\section*{Appendix: Substrate compliance and the normal strain of a coherent silicide film}

A cubic film of thickness $h$ is coherent with a cubic substrate of thickness $H$, both with unit normal $\mathbf n$ (the $z$ axis) along $[001]$ or $[111]$. We use linear elasticity with tension positive; the unstrained lattice constants define the misfit $f=(a_s-a_f)/a_f$. The bilayer is unloaded, much wider than thick, and deflected by much less than its thickness. Away from the edges the strains depend on $z$ alone, so equilibrium and the stress-free surface give $\sigma_{iz}=0$ throughout.

\paragraph{Where the assumption enters.}
By symmetry about $\mathbf n$, the strain tensor is $e\,\mathbf 1+(\varepsilon_{zz}-e)\,\mathbf n\mathbf n$, with $e$ the equibiaxial in-plane strain. Hooke's law gives
\begin{equation}
\sigma_{zz}=Be+L(\varepsilon_{zz}-e)=0,
\end{equation}
where $B=C_{11}+2C_{12}$, and $L=C_{11}$ on (001) or $L=(B+4C_{44})/3$ on (111). Hence $\varepsilon_{zz}=-De$ with $D=B/L-1$:
\begin{equation}
D_{001}=\frac{2C_{12}}{C_{11}},\qquad
D_{111}=\frac{2C_{11}+4C_{12}-4C_{44}}{C_{11}+2C_{12}+4C_{44}}.
\label{eq:D}
\end{equation}
Since $\mathrm{tr}\,\sigma=B\,\mathrm{tr}\,\varepsilon$, the in-plane stress is $Me$, with
\begin{equation}
M=\frac{B(2-D)}{2},\qquad M_{111}=\frac{6BC_{44}}{B+4C_{44}}.
\label{eq:M}
\end{equation}
A B-type film is rotated by $180^\circ$ about $[111]$ relative to the substrate. This rotation leaves the strain tensor unchanged, and therefore $D$ and $M$ too.

The assumption examined here is a rigid substrate. It enters in the last step, where setting $e=f$ gives $\varepsilon_{zz}=-Df$.

\paragraph{First correction.}
Let the substrate, $-H<z<0$, deform. Compatibility makes its in-plane strain linear in depth, $u=u_0+\kappa z$, and coherence gives $e=f+u$ in the film, $0<z<h$. The net force and moment vanish:
\begin{equation}
M_s\int_{-H}^{0}u\,z^k\,dz+M_f\int_0^h(f+u)\,z^k\,dz=0,\qquad k=0,1,
\end{equation}
where $s$ and $f$ label substrate and film. With $m=M_f/M_s$ and $t=h/H$, these two linear equations yield
\begin{equation}
u_0=-\frac{mt\,(4+3t+mt^3)}{\Delta}\,f,\qquad
\kappa H=-\frac{6mt\,(1+t)}{\Delta}\,f,
\end{equation}
where $\Delta=1+4mt+6mt^2+4mt^3+m^2t^4$. The relation $\varepsilon_{zz}=-De$ still holds at each depth, and the mean of $e$ over the film is $f+u_0+\kappa h/2$. The mean normal strain is therefore
\begin{equation}
\bar\varepsilon_{zz}=-Df\,\frac{1+mt^3}{\Delta}
=-Df\left[1-4\,\frac{M_fh}{M_sH}+O(t^2)\right].
\label{eq:corr}
\end{equation}
To first order its magnitude falls by the fraction $4mt$. One quarter of this comes from the strain of the substrate's midplane, $u_0-\kappa H/2=-mtf$, and three quarters from bending, $\kappa H/2=-3mtf$.

\paragraph{Size for B-type NiSi$_2$ on Si(111).}
For Si, the compiled values (Oses 2018) $C_{11}=165.64$, $C_{12}=63.94$ and $C_{44}=79.51$~GPa give $M_s=229$~GPa through Eq.~\eqref{eq:M}. We represent NiSi$_2$ by a model film with assumed $C_{11}=230$, $C_{12}=150$, $C_{44}=50$~GPa and assumed misfit $f=0.4\,\%$; the following results are the model's. Equations~\eqref{eq:D} and \eqref{eq:M} give $D_{111}=1.18$, $M_f=218$~GPa and $m=0.951$, so that on a rigid substrate $\varepsilon_{zz}=-0.471\,\%$.

For $h=10$~nm on a wafer with $H=0.5$~mm, the correction is $4mt=0.00761\,\%$ of this strain. On a free Si platelet with $H=1000$~nm it rises to $3.81\,\%$, against $3.72\,\%$ from the unexpanded form of Eq.~\eqref{eq:corr}, which gives $\bar\varepsilon_{zz}=-0.454\,\%$.

The fractional reduction of $|\bar\varepsilon_{zz}|$ from its rigid-substrate value is plotted against $H$ for the model film, with $h=10$~nm and $m=0.951$ held fixed. From the platelet to the wafer, the unexpanded form of Eq.~\eqref{eq:corr} closely follows the first-order term $4mt$ and falls as $1/H$. As $H$ approaches $h$, the first-order term increasingly overestimates the reduction, while the unexpanded form levels off short of complete relaxation.

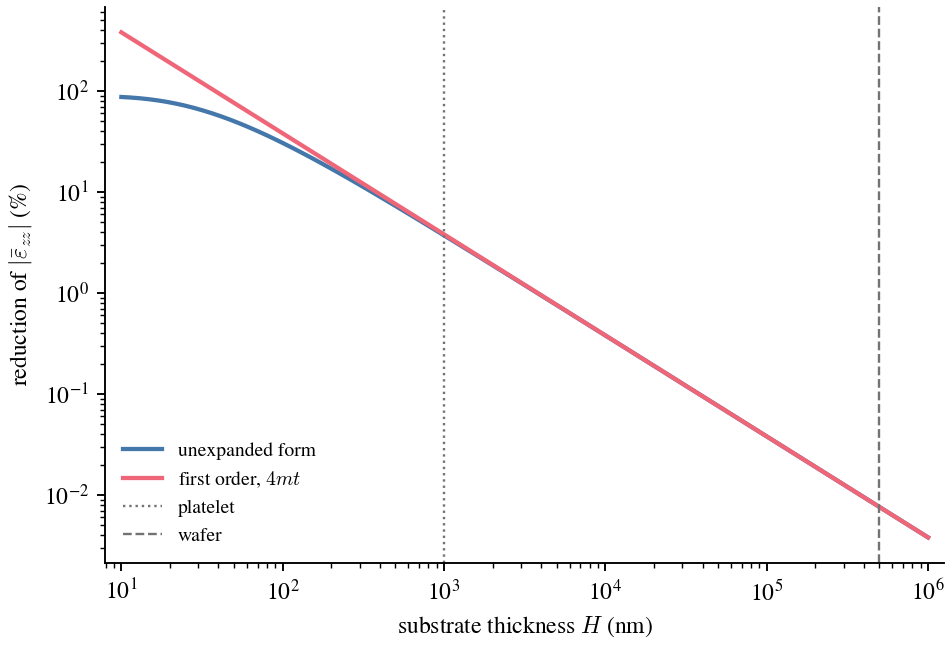

